# Size inconsistency of the initiator limit and the adaptive shift: separated Be atoms

## Model and conventions

Each of $M$ identical, non-interacting Be atoms is modelled by two orthonormal configurations outside a frozen $1s^2$ core: $2s^2$, of energy zero, and the $^1S$ combination of $2p^2$, of energy $2\Delta>0$. Their coupling is $K>0$. We assume $\Delta=$ 5 eV and $K=$ 3 eV, and all numbers below belong to this model.

The reference has every atom in $2s^2$. A double has one atom excited and a quadruple has two. Energies are measured from the reference, so they are correlation energies. A method is size consistent if $E(M)=M\,E(1)$.

In full configuration interaction (FCI) quantum Monte Carlo, the mean signed walker populations evolve in imaginary time ($\hbar=1$) as

$$-\dot c_i=(H_{ii}-f_iS)\,c_i+{\sum_{j\ne i}}'H_{ij}c_j ,$$

where the prime keeps the surviving spawns. A configuration is an initiator if $|c_i|>n_a$, with an assumed threshold $n_a=$ 3. A spawn from a non-initiator onto an empty configuration is discarded. Initiators have $f_i=1$, and non-initiators have $f_i=f$ with $0\le f\le1$.

We take as premises that the run starts on the reference, that mean populations decide initiator status, and that the shift $S$ is held at the value that makes the populations stationary.

## 1. Find the FCI energy

The lower eigenvalue of one atom solves $e(e-2\Delta)=K^2$:

$$e=\Delta-\sqrt{\Delta^2+K^2}.$$

The ratio of the $2p^2$ amplitude to the $2s^2$ amplitude is $t_0=e/K$. The ground state of $M$ atoms is a product, so $E_{\rm FCI}=Me$. Relative to the reference, each double has amplitude $t_0$ and each quadruple $t_0^2$.

## 2. Derive the low-population equation

Let the reference be the sole initiator. Spawns from doubles onto quadruples are then discarded, and the quadruples stay empty. Doubles do not couple to one another. With a common population $c_1$ on each double,

$$-\dot c_0=-Sc_0+MKc_1,\qquad -\dot c_1=Kc_0+(2\Delta-fS)c_1 .$$

Put $t=c_1/c_0$. At stationarity the first equation equates $S$ with the projected energy $E=MKt$, and the second gives $t=-K/(2\Delta-fE)$. Hence

$$E=-\frac{MK^2}{2\Delta-fE}. \tag{1}$$

The negative root is

$$E=-\frac{MK^2}{\Delta+\sqrt{\Delta^2+fMK^2}}. \tag{2}$$

For this root the other modes decay at the positive rates $2\Delta-fE$ (differences between doubles) and $2\Delta-(1+f)E$ (the trace of the two equations). The propagation therefore reaches this solution.

## 3. Reduce the problem by dimensional analysis

The model contains two energies, so $E/\Delta$ depends on $\kappa=K/\Delta$, $M$ and $f$. Equation (2) collapses onto one function:

$$E=-\frac{MK^2}{2\Delta}\,\Phi(y),\qquad \Phi(y)=\frac{2}{1+\sqrt{1+y}},\qquad y=fM\kappa^2 .$$

The FCI energy has the same form with $y=\kappa^2$. With $s=\sqrt{1+\kappa^2}$, the recovered fraction is

$$\rho=\frac{E}{E_{\rm FCI}}=\frac{1+s}{1+\sqrt{1+fM\kappa^2}}. \tag{3}$$

The denominator increases strictly with $fM$. Thus $\rho<1$ for $fM>1$, $\rho>1$ for $fM<1$, and $\rho=1$ if and only if $fM=1$.

Writing $\Phi=2(\sqrt{1+y}-1)/y$ and using the binomial series gives

$$\Phi=1-\frac y4+\frac{y^2}{8}+O(y^3)\qquad(y<1),$$

$$\Phi=\frac{2}{\sqrt y}-\frac2y+\frac1{y^{3/2}}+O(y^{-5/2})\qquad(y>1).$$

Define the crossover as the point where the two leading terms meet, $y=4$. For $f>0$ it lies at

$$M_\times=\frac{4\Delta^2}{fK^2}.$$

For the FCI energy the crossover is at $\kappa=2$, independent of $M$. The model has $\kappa=$ 0.600, on the weak-coupling side.

## 4. Analyse the unmodified initiator limit, $f=1$

Equation (2) becomes $E=\Delta-\sqrt{\Delta^2+MK^2}$, the lowest eigenvalue in the space of reference and doubles.

**Small systems, $M\kappa^2\ll1$.** Subtracting the two small-$y$ expansions gives

$$E-E_{\rm FCI}=\frac{M(M-1)K^4}{8\Delta^3}-\frac{M(M^2-1)K^6}{16\Delta^5}+\dots$$

The leading error is $K^4/(4\Delta^3)$ for each pair of atoms, although the atoms do not interact.

**Large systems, $M\kappa^2\gg1$.** Here

$$E=-K\sqrt M+\Delta-\frac{\Delta^2}{2K\sqrt M}+\dots \tag{4}$$

The energy grows in magnitude as $\sqrt M$, and $\rho\simeq(1+s)/(\kappa\sqrt M)$ tends to zero. Setting $\rho=1/2$ in (3) shows that half the correlation energy is lost at

$$M_{1/2}=\frac{4s(1+s)}{\kappa^2}.$$

**Strong coupling, $\kappa\gg1$ at fixed $M$.** Expanding (3) in $1/\kappa$ gives

$$\rho=\frac1{\sqrt M}\left[1+\frac{1-M^{-1/2}}{\kappa}+O(\kappa^{-2})\right].$$

## 5. Analyse the limit $f=0$

Equation (1) becomes the linear coupled electron pair equation, CEPA(0), with $E=-MK^2/(2\Delta)$. This is size consistent but overshoots, since $\rho=(1+s)/2>1$. Its two regimes are

$$\rho=1+\frac{\kappa^2}{4}+O(\kappa^4),\qquad \rho=\frac\kappa2+\frac12+O(\kappa^{-1}).$$

As $\Delta\to0$ at fixed $K$, this energy diverges while $e\to-K$.

## 6. Show that the adaptive shift restores the FCI energy

Define the adaptive factor $f$ as the fraction of a non-initiator's spawns that survive, with spawning rates proportional to $|H_{ij}|$ and each spawn counted equally. A double couples with the same element $K$ to the occupied reference and to $M-1$ empty quadruples. Therefore

$$f=\frac1M .$$

For $N=2M$ correlated electrons this is $2/N$, the factor that defines the averaged coupled-pair functional (ACPF). Equation (3) then gives $E=Me$ for every $M$ and $\kappa$, and $t=t_0$.

The mechanism follows from the FCI equation for a double:

$$K+2\Delta t_0+(M-1)Kt_0^2=Me\,t_0 .$$

Since $Kt_0=e$, the quadruple term equals $(M-1)e\,t_0$ and cancels all of the right side except $e\,t_0=(E_{\rm FCI}/M)\,t_0$. The initiator rule with $f=1$ drops this term but keeps the full shift. The choice $f=1/M$ removes the matching part of the shift as well. The argument uses the premise of identical, non-interacting two-level atoms.

The adaptive shift stays at $\rho=1$ for every $M$ and CEPA(0) overshoots at a constant 1.08, while the initiator limit $f=1$ falls steadily and, beyond the crossover at $M_\times=$ 11.1, approaches $(1+s)/(\kappa\sqrt M)$. The curves show the recovered fraction (3) and this large-$M$ form against the number of atoms on logarithmic axes, with $\kappa=$ 0.600 held fixed.

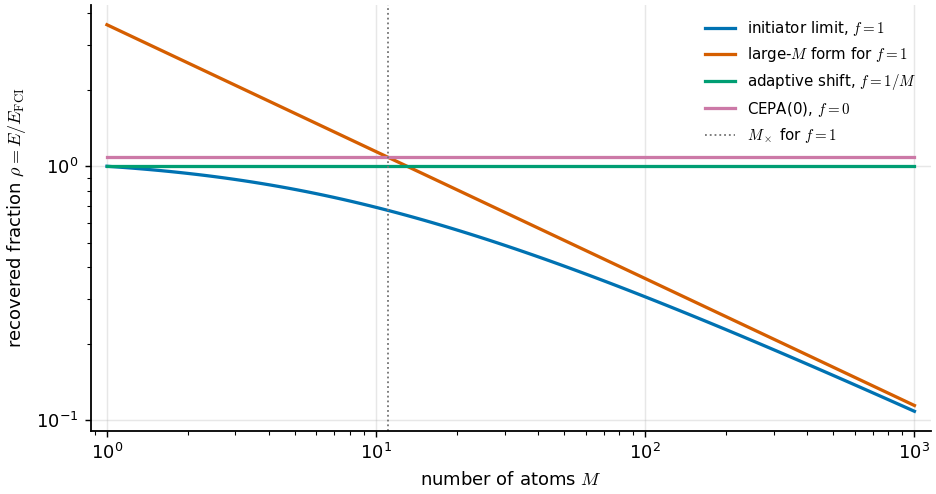

**Sensitivity to $f$.** For $f=(1+\eta)/M$ with small $\eta$, differentiating (3) gives

$$\rho=1-\frac{s-1}{2s}\,\eta+O(\eta^2).$$

The coefficient $(s-1)/(2s)$ is 0.0713 in the model. For $f=M^{-p}$ with $0\le p<1$, $y$ diverges with $M$ and $E\simeq-KM^{(1+p)/2}$. For $p>1$, $y\to0$ and the energy per atom tends to the CEPA(0) value. By (2), the energy per atom stays away from zero if and only if $fM$ remains bounded.

**Choice of estimator.** The cure applies to the projected energy. The expectation value in the same truncated vector is

$$\langle H\rangle=\frac{M(2Kt_0+2\Delta t_0^2)}{1+Mt_0^2}=Me\,\frac{1+t_0^2}{1+Mt_0^2},$$

which tends to the constant $-2\sqrt{\Delta^2+K^2}$ as $M\to\infty$.

## 7. Find the range of walker numbers

The premise of a sole initiator requires $|c_0|>n_a\ge|c_1|$. With $N_w=|c_0|(1+M|t|)$ walkers in total, this reads

$$n_a(1+M|t|)<N_w\le n_a\left(M+\frac1{|t|}\right),\qquad |t|=\frac{\kappa}{1+\sqrt{1+y}} .$$

For $f\ge1/M$ we have $|t|\le\kappa/(1+s)<1$, so this window is not empty. Equation (1) does not contain $N_w$. For $f=1$ and $M>1$ the energy is therefore constant across the window while differing from $E_{\rm FCI}$. Making the doubles initiators takes more than $n_aM$ walkers.

## 8. Evaluate the Be model

One atom has $e=$ −0.831 eV and $t_0=$ −0.277. For $f=1$ the crossover is at $M_\times=$ 11.1, and half the correlation energy is lost at $M_{1/2}=$ 28.1.

| $M$ | $M\kappa^2$ | $E/M$ in eV, $f=1$ | $\rho$, $f=1$ | $E/M$ in eV, $f=1/M$ |
|---|---|---|---|---|
| 2 | 0.720 | −0.779 | 0.937 | −0.831 |
| 10 | 3.60 | −0.572 | 0.689 | −0.831 |
| 100 | 36 | −0.254 | 0.306 | −0.831 |
| 1000 | 360 | −0.0900 | 0.108 | −0.831 |

For $f=0$ the energy per atom is −0.900 eV at every $M$, so $\rho=$ 1.08.

Two atoms with $f=1$ have a size-consistency error of 0.104 eV, against 0.162 eV from the leading small-system term.

For $M=$ 100 and $f=1$, equation (2) gives −25.414 eV and the three terms of (4) give −25.417 eV. The window runs from $N_w=$ 28.4 to 335. With the adaptive shift it runs from 86.1 to 311, and the projected energy is the FCI value, −83.1 eV.